# Appendix A. The parabolic band in the one-dimensional weak-coupling law

A weak potential whose integral is negative or zero binds a particle on a line, and the binding energy follows from integrals over the potential. The derivation of this law assumes that the kinetic energy is $\hbar^2k^2/2m$ at every wave number $k$. Here the parabolic band is replaced by a two-band model whose hyperbolic conduction band has the same curvature at its edge. We derive the resulting change in the binding energy and evaluate it for a shallow impurity trap in a model of a semiconducting carbon nanotube.

## A.1 The law and the point where the parabola enters

Let $V(x)$ be real, bounded, piecewise continuous and not identically zero, and let it vanish outside an interval $x_-\le x\le x_+$. We take $\int V\,dx\le0$. Orders of smallness are counted by replacing $V$ with $sV$ at fixed shape and letting $s\to0^+$; the factor $s$ is absorbed into $V$ in the formulas. The energy $E$ is measured from the band edge, and $B=-E$ is the binding energy. A subscript $p$ marks quantities that belong to the parabolic band.

With $U=\frac{2m}{\hbar^2}\,V$ and $E_p=-\hbar^2\kappa_p^2/2m$, the Schrödinger equation is $-\psi''+U\psi=-\kappa_p^2\psi$. The ground state has no node, so its logarithmic derivative $y=\psi'/\psi$ is finite. Outside the trap $\psi$ decays as $e^{-\kappa_p|x|}$, and therefore

$$
y'=U+\kappa_p^2-y^2,\qquad y(x_-)=\kappa_p,\qquad y(x_+)=-\kappa_p. \tag{A1}
$$

Start at $x_-$ with a trial value of $\kappa_p$ and integrate to $x_+$. The mismatch $y(x_+)+\kappa_p$ is analytic in $s$ and $\kappa_p$ near $s=\kappa_p=0$, and at $s=0$ it equals $2\kappa_p$. By the implicit function theorem it has a single small root, which is a power series in $s$. When this root is positive it describes a bound state.

Integration of (A1) across the trap gives

$$
\kappa_p=-\frac12\int U\,dx-\frac12\int_{x_-}^{x_+}\left(\kappa_p^2-y^2\right)dx. \tag{A2}
$$

The last integral is of second order. Define $W(x)=\int_{x_-}^{x}U(x')\,dx'$ and $W_+=W(x_+)$. To first order, $\kappa_p$ is $\kappa_1=-W_+/2$ and $y$ is $y_1=\kappa_1+W$, so that $\kappa_1^2-y_1^2=W(W_+-W)$. The distance $|x-x'|$ is the length of the set of points lying between $x$ and $x'$. Integrating over those points last, we find

$$
\iint U(x)\,|x-x'|\,U(x')\,dx\,dx'=2\int W\,(W_+-W)\,dx.
$$

Equation (A2) then becomes the weak-coupling law, $\kappa_p=\kappa_1+\kappa_2+O(s^3)$, with

$$
\kappa_1=-\frac12\int U\,dx,\qquad \kappa_2=-\frac14\iint U(x)\,|x-x'|\,U(x')\,dx\,dx'. \tag{A3}
$$

For $\int V\,dx<0$ the binding energy is $B_p=B_1+O(s^3)$, where

$$
B_1=\frac{m}{2\hbar^2}\left(\int V\,dx\right)^2. \tag{A4}
$$

For $\int V\,dx=0$ we have $W_+=0$ and $\kappa_2=\tfrac12\int W^2dx>0$. Such a potential still binds, with an energy of fourth order in its strength:

$$
B_p=\frac{\hbar^2}{8m}\left(\int W^2dx\right)^2+O(s^5). \tag{A5}
$$

The parabola has been used twice. It fixed the form $\kappa_p^2-y^2$ of the nonlinear term in (A1), and it converted the decay constant into an energy. Both steps have to be redone for a different band.

## A.2 A two-band model with the same band edge

Take the two-band Hamiltonian

$$
H=\begin{pmatrix}\Delta+V&-\hbar v\,\partial_x\\ \hbar v\,\partial_x&-\Delta+V\end{pmatrix}, \tag{A6}
$$

acting on a two-component function $(u,f)$. Here $2\Delta$ is the gap, $v$ is a velocity, and the potential is taken to act equally on both components. For $V=0$ the eigenvalues, measured from the middle of the gap, are $\varepsilon=\pm\sqrt{\Delta^2+\hbar^2v^2k^2}$. The upper branch has the expansion

$$
\varepsilon=\Delta+\frac{\hbar^2k^2}{2m}\left(1-\frac{\lambda^2k^2}{4}+\dots\right),\qquad m=\frac{\Delta}{v^2},\qquad \lambda=\frac{\hbar v}{\Delta}=\frac{\hbar}{mv}.
$$

The two bands are compared at equal $m$ and equal $V$. The length $\lambda$ is the one new parameter, and the parabola is recovered for $\lambda\to0$ at fixed $m$.

A level in the gap can be written as $\varepsilon=\Delta\cos\phi$ with $0<\phi<\pi$. Its decay constant outside the trap and its binding energy below the conduction-band edge are

$$
\kappa=\frac{\sin\phi}{\lambda},\qquad B=\Delta\,(1-\cos\phi). \tag{A7}
$$

The eigenvalue problem is the real linear system

$$
\lambda u'=\left(1+\cos\phi-\frac V\Delta\right)f,\qquad \lambda f'=\left(1-\cos\phi+\frac V\Delta\right)u. \tag{A8}
$$

To the left of the trap the decaying solution has $f/u=\tan(\phi/2)$, and to the right it has $f/u=-\tan(\phi/2)$. The components of a nonzero solution cannot vanish together, so $\tan(\eta/2)=f/u$ defines a continuous angle $\eta(x)$. Its derivative is $\eta'=2(uf'-fu')/(u^2+f^2)$. Inserting (A8) and using $V/\Delta=\lambda^2U/2$, we obtain

$$
\eta'=\lambda U+\frac2\lambda\left(\cos\eta-\cos\phi\right),\qquad \eta(x_\mp)=\pm\phi. \tag{A9}
$$

The condition at $x_+$ could also be met with an added multiple of $2\pi$. We follow the state that emerges from the conduction-band edge at weak coupling, for which $\eta$ is small and that multiple is zero.

To put the parabolic problem in the same form, set $\eta_p=\lambda y$ and $\phi_p=\lambda\kappa_p$. Then

$$
\eta_p'=\lambda U+\frac1\lambda\left(\phi_p^2-\eta_p^2\right),\qquad \eta_p(x_\mp)=\pm\phi_p,\qquad B_p=\frac{\Delta}{2}\,\phi_p^2. \tag{A10}
$$

The assumption of a parabolic band is thus the replacement of $\cos t$ by $1-t^2/2$, made once in the differential equation (A9) and once in the energy (A7). What it discards is the function

$$
h(t)=\cos t-1+\frac{t^2}{2}=\frac{t^4}{24}+O(t^6).
$$

This function is even. It increases for $t>0$, since $h'(t)=t-\sin t$, and Taylor's theorem gives $0\le h(t)\le t^4/24$.

The natural measure of the coupling is the dimensionless area of the trap,

$$
g=\lambda\kappa_1=-\frac{1}{\hbar v}\int V\,dx,\qquad B_1=\frac{\Delta}{2}\,g^2.
$$

Integration of (A9) across the trap gives the counterpart of (A2):

$$
\phi=g-\frac1\lambda\int_{x_-}^{x_+}\left(\cos\eta-\cos\phi\right)dx. \tag{A11}
$$

The implicit function theorem applies as before, so $\phi$ and $\eta$ are power series in $s$ without a constant term. Equations (A9) and (A10) differ in form by $-(2/\lambda)[h(\phi)-h(\eta)]$, which is of fourth order. Their series therefore agree through third order, and

$$
\phi=\phi_p+O(s^4),\qquad \eta=\eta_1+O(s^2),\qquad \eta_1=g+\lambda W. \tag{A12}
$$

Since $\phi_p$ is positive and of first or second order, $\phi$ is positive at small $s$. The bound state survives the change of band, for zero mean as well as for negative mean.

## A.3 The difference between the binding energies

The two problems can be subtracted without expanding in $s$. Extend $\eta$ and $\eta_p$ to the whole line by their constant values outside the trap, where (A9) and (A10) continue to hold. The difference $\chi=\eta-\eta_p$ obeys

$$
\lambda\chi'+(\eta+\eta_p)\,\chi=\phi^2-\phi_p^2-2\left[h(\phi)-h(\eta)\right].
$$

An integrating factor is the positive function

$$
\rho(x)=\exp\left[\frac1\lambda\int_{x_-}^{x}(\eta+\eta_p)\,dx'\right].
$$

After multiplication by $\rho$, the left side is $\lambda(\rho\chi)'$. On both sides of the trap $\rho$ decays exponentially at the rate $(\phi+\phi_p)/\lambda$, while $\chi$ is bounded. The integral of the left side over the line therefore vanishes. With the average $\langle A\rangle=\int\rho A\,dx/\int\rho\,dx$, this leaves

$$
\phi^2-\phi_p^2=2h(\phi)-2\langle h(\eta)\rangle.
$$

By (A7), $B/\Delta=\phi^2/2-h(\phi)$. The terms in $h(\phi)$ cancel when $B_p$ is subtracted, and

$$
B-B_p=-\Delta\,\langle h(\eta)\rangle. \tag{A13}
$$

This identity holds at any strength for which (A9) and (A10) have solutions with $0<\phi<\pi$ and $\phi_p>0$. Its right side is negative. The two-band model (A6) binds this state less strongly than the parabolic band of the same mass, whatever the shape of the trap.

For a purely attractive trap, $V\le0$, the identity also bounds the size of the shift. At $\eta=\pm\phi$ the slope in (A9) is $\lambda U\le0$. By the comparison theorem for first-order equations, $\eta$ cannot rise above its starting value $\phi$, and if it fell below $-\phi$ it could not return to that value at $x_+$. Hence $|\eta|\le\phi$. The integrand of (A11) is then non-negative, so $\phi\le g$, and the monotonicity of $h$ gives

$$
0<B_p-B\le\Delta\,h(g)\le\frac{\Delta g^4}{24}=\frac{B_1^2}{6\Delta}\qquad(V\le0). \tag{A14}
$$

The bound $\Delta h(g)$ is approached when the trap is narrowed at fixed $g<\pi$. The integrals over the trap that correct the first-order terms in (A2) and (A11) then shrink to zero, so that both $\phi$ and $\phi_p$ tend to $g$. In this limit $B=\Delta(1-\cos g)$ and $B_p=\Delta g^2/2$.

## A.4 The first correction

To expand (A13), write $\langle h(\eta)\rangle=h(\phi)-\langle h(\phi)-h(\eta)\rangle$. The quantity in the last average vanishes outside the trap. Inside the trap $\rho=1+O(s)$, and the normalisation is dominated by the two tails:

$$
\int\rho\,dx=\frac{\lambda\,[1+\rho(x_+)]}{\phi+\phi_p}+\int_{x_-}^{x_+}\rho\,dx=\frac{\lambda}{\phi_p}\,[1+O(s)].
$$

We now use (A12) and the leading term of $h$, and divide by $B_p=\Delta\phi_p^2/2$. The fractional change of the binding energy is

$$
\delta\equiv\frac{B-B_p}{B_p}=-\frac{\phi_p^2}{12}+\frac{1}{12\lambda\phi_p}\int_{x_-}^{x_+}\left(g^4-\eta_1^4\right)dx+\dots \tag{A15}
$$

The remainder is $O(s^4)$ for $g>0$ and $O(s^3)$ for $g=0$. Which of the two displayed terms leads depends on the mean of the potential.

### Negative mean

For $g>0$ we have $\phi_p=g+\lambda\kappa_2+O(s^3)$. The first term of (A15) is then of second order and the other is of third order:

$$
\delta=-\frac{g^2}{12}+\left[-\frac{g\lambda\kappa_2}{6}+\frac{1}{12\lambda g}\int_{x_-}^{x_+}\left(g^4-\eta_1^4\right)dx\right]+O(s^4). \tag{A16}
$$

The first correction is therefore

$$
\delta\simeq-\frac{g^2}{12}=-\frac{B_1}{6\Delta},\qquad E-E_p=\frac{m}{24\hbar^4v^2}\left(\int V\,dx\right)^4+O(s^5). \tag{A17}
$$

It depends on the trap through its area and is independent of its shape. The reason is that the trap holds a fraction of order $s$ of the weight $\rho$, and in the tails that hold the rest, $|\eta|$ has the constant value $\phi\simeq g$. The shape enters one order later, through the bracket in (A16).

The decay constant follows from (A7) and (A12):

$$
\kappa=\kappa_p-\frac{g^3}{6\lambda}+O(s^4)=\kappa_p+\frac{\lambda^2}{48}\left(\int U\,dx\right)^3+O(s^4). \tag{A18}
$$

Both terms of the law (A3) are unchanged. In the two-band model (A6), $\kappa$ first differs from $\kappa_p$ at third order, where (A18) adds to the third-order term already contained in $\kappa_p$. The leading fractional change of $\kappa$ is $-g^2/6$. This changes $\kappa^2$ by the fraction $-g^2/3$, while the conversion to energy, $B=(\hbar^2\kappa^2/2m)(1+\lambda^2\kappa^2/4+\dots)$, contributes $+g^2/4$. The sum is the $-g^2/12$ of (A17), so the change of $\kappa$ and its conversion to energy give corrections of opposite sign.

### Zero mean

For $g=0$ we have $\eta_1=\lambda W$ and $\phi_p=(\lambda/2)\int W^2dx+O(s^3)$. The first term of (A15) is now of fourth order, and the integral over the trap leads:

$$
\delta=-\frac{\lambda^2}{6}\,\frac{\int W^4dx}{\int W^2dx}+O(s^3). \tag{A19}
$$

The fourth-order law (A5) keeps its coefficient, and the energy shift begins at sixth order. The fractional correction is again of second order in the strength, although $B_p/\Delta$ is of fourth order. It is set by the logarithmic slope of the wave function inside the trap, $y\simeq W$, which is of first order, whereas the slope $\kappa_p$ in the tails is of second order. The ratio of binding energy to gap thus fails to measure the error of the parabolic band for a trap of zero mean.

## A.5 Size of the correction in a model nanotube

The model tube is a sheet with the two-component conical spectrum $\pm\hbar v\sqrt{k^2+k_\perp^2}$, rolled into a cylinder of diameter $d$. It is made semiconducting by the assumed quantisation $k_\perp=(2/d)(n+\tfrac13)$, with integer $n$. We consider one electron in one valley. The impurity potential is taken to be uniform around the circumference and equal on the two components, so it conserves $n$. The pair of subbands with $n=0$ is then described by (A6), with

$$
\Delta=\frac{2\hbar v}{3d},\qquad \lambda=\frac{3d}{2}.
$$

We assume $v$ = 10⁶ m/s and $d$ = 2 nm. These values give $\Delta$ = 219 meV, $\lambda$ = 3 nm and an effective mass of 0.0386 electron masses. All the numbers below are results of this model.

### A square well

Let the trap be a well of assumed width $a$ = 2 nm and depth $V_0$, for which we assume the three values 25, 50 and 100 meV. Put $w=V_0/\Delta$ and $\ell=a/\lambda$, so that $g=w\ell$ and $\ell$ = 0.667.

For this well (A3) gives $\lambda\kappa_2=-g^2\ell/3$. The angle $\eta_1$ falls linearly from $g$ to $-g$, so that $\int(g^4-\eta_1^4)\,dx=\tfrac45g^4a$. The two parts of the bracket in (A16) are $g^3\ell/18$ and $g^3\ell/15$, and

$$
\delta=-\frac{g^2}{12}+\frac{11}{90}\,g^3\ell+O(s^4). \tag{A20}
$$

The well can also be solved without expansion. With the origin at its centre, the interior solution of (A8) is $u=\cos(qx/\lambda)$, $f=-r\sin(qx/\lambda)$. Continuity of $f/u$ at the edge requires

$$
t=r\tan\frac{q\ell}{2}, \tag{A21}
$$

where

$$
t=\tan\frac\phi2,\qquad q=\sqrt{(\cos\phi+w)^2-1},\qquad r=\frac{q}{1+\cos\phi+w}.
$$

For the parabolic band, continuity of $\psi'/\psi$ gives the same equation with $t=\phi_p$ and $r=q=\sqrt{2w-\phi_p^2}$. The first table lists the leading law (A4) and the binding energies obtained from the two versions of (A21).

| $V_0$ (meV) | $g$ | $B_1$ (meV) | $B_p$ (meV) | $B$ (meV) |
|---|---|---|---|---|
| 25 | 0.0760 | 0.63303 | 0.61245 | 0.61218 |
| 50 | 0.152 | 2.5321 | 2.3734 | 2.3694 |
| 100 | 0.304 | 10.128 | 8.9426 | 8.8903 |

The second table compares the fractional change found from these roots with the expansion.

| $V_0$ (meV) | $\delta$ from (A21) (%) | First correction (A17) (%) | Two terms (A20) (%) |
|---|---|---|---|
| 25 | −0.0447 | −0.0481 | −0.0445 |
| 50 | −0.167 | −0.192 | −0.164 |
| 100 | −0.586 | −0.769 | −0.541 |

At each depth the first correction has the right sign and overstates the loss of binding, and the second term of (A20) brings the estimate closer. For $V_0$ = 50 meV the state has a decay length $1/\kappa$ of 20.5 nm. The change of band raises its level by 0.00396 meV, against the upper bound of 0.00487 meV from (A14).

The band correction can be set beside the correction for the finite range of the trap, which is contained in the parabolic law through $\kappa_2$. The latter changes $B_1$ by the fraction $2\kappa_2/\kappa_1=-2g\ell/3$ at leading order. At the middle depth this is −6.75%, and the root of (A21) gives $(B_p-B_1)/B_1$ = −6.27%. The ratio of the two leading corrections is

$$
\frac{g^2/12}{2g\ell/3}=\frac{V_0}{8\Delta}, \tag{A22}
$$

which is independent of the width and equals 0.0285 at the middle depth. For any square well shallower than $\Delta$, the leading band correction is less than one eighth of the leading range correction.

The bound (A14) carries the estimate over to attractive traps of other shapes. In this tube the shift $B_p-B$ is at most 1% of $B_1$ for every trap with $V\le0$ whose $B_1$ does not exceed 13.2 meV. The dependence on diameter follows from (A17). At fixed trap area and fixed $v$, the leading $\delta$ is independent of $d$. At fixed $B_1$ it is $-B_1d/(4\hbar v)$ and grows in magnitude in proportion to the diameter.

### A trap of zero mean

Let $V=-V_0$ for $-a<x<0$ and $V=+V_0$ for $0<x<a$, and write $\gamma=w\ell$ for the dimensionless area of one lobe. Then $\lambda W=-2\gamma(1-|x|/a)$ inside the trap, so that $\lambda^2\int W^2dx=\tfrac83\gamma^2a$ and $\lambda^4\int W^4dx=\tfrac{32}{5}\gamma^4a$. To leading order, (A5) and (A19) give

$$
B_p\simeq\frac89\,\Delta\,\gamma^4\ell^2,\qquad \delta\simeq-\frac25\,\gamma^2. \tag{A23}
$$

The leading fractional correction is $24/5$ times that of the attractive lobe taken alone.

For the unexpanded solution, carry the decaying solutions of (A8) inward from $x=\mp a$ and match $f/u$ at the origin:

$$
\frac{t-r\tan q\ell}{1+(t/r)\tan q\ell}+\frac{t+\tilde r\tanh\tilde q\ell}{1+(t/\tilde r)\tanh\tilde q\ell}=0. \tag{A24}
$$

Here $t$, $q$ and $r$ are as in (A21), and the barrier has $\tilde q=\sqrt{1-(\cos\phi-w)^2}$ and $\tilde r=\tilde q/(1+\cos\phi-w)$. For the parabolic band, $\tilde r=\tilde q=\sqrt{2w+\phi_p^2}$.

With $a$ = 2 nm and $V_0$ = 50 meV, the leading law in (A23) gives a binding energy of 0.04618 meV. The roots of (A24) give $B_p$ = 0.04435 meV and $B$ = 0.04395 meV. The fractional change is $\delta$ = −0.889%, to be compared with −0.923% from (A23). Its magnitude is 260 times the value $B_p/(6\Delta)$ that the tail term of (A15) would give alone. Adding the repulsive lobe to the well thus reduces the binding energy by a factor of 54, while it increases the fractional error of the parabolic band by a factor of 5.3.

The plot below shows the fractional loss of binding $-\delta$ against $V_0$ for the square well and for the trap of zero mean, at fixed $a$ = 2 nm and $\Delta$ = 219 meV. The trap of zero mean has the larger fractional error throughout, and at small depth the unexpanded results approach the leading terms (A17) and (A23), which stand in the ratio $24/5$. Both leading terms increasingly overstate the loss as $V_0$ grows, while the two terms of (A20) stay closer to the result for the well and understate it.

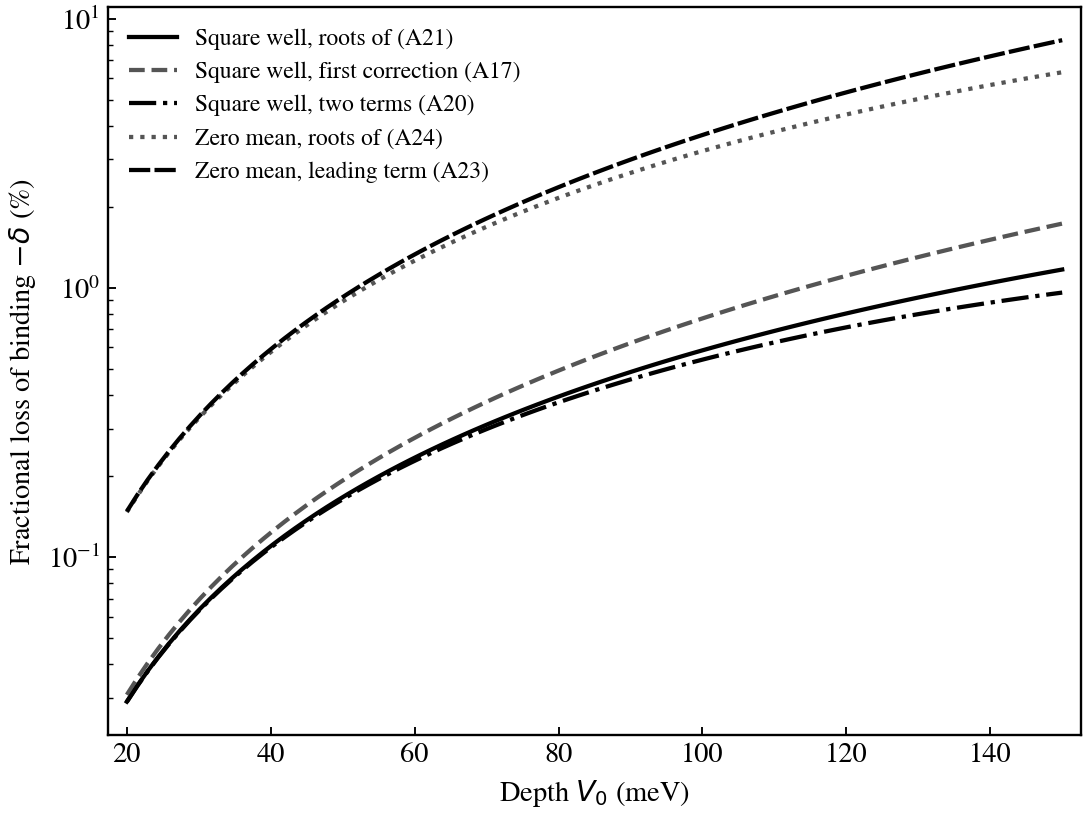

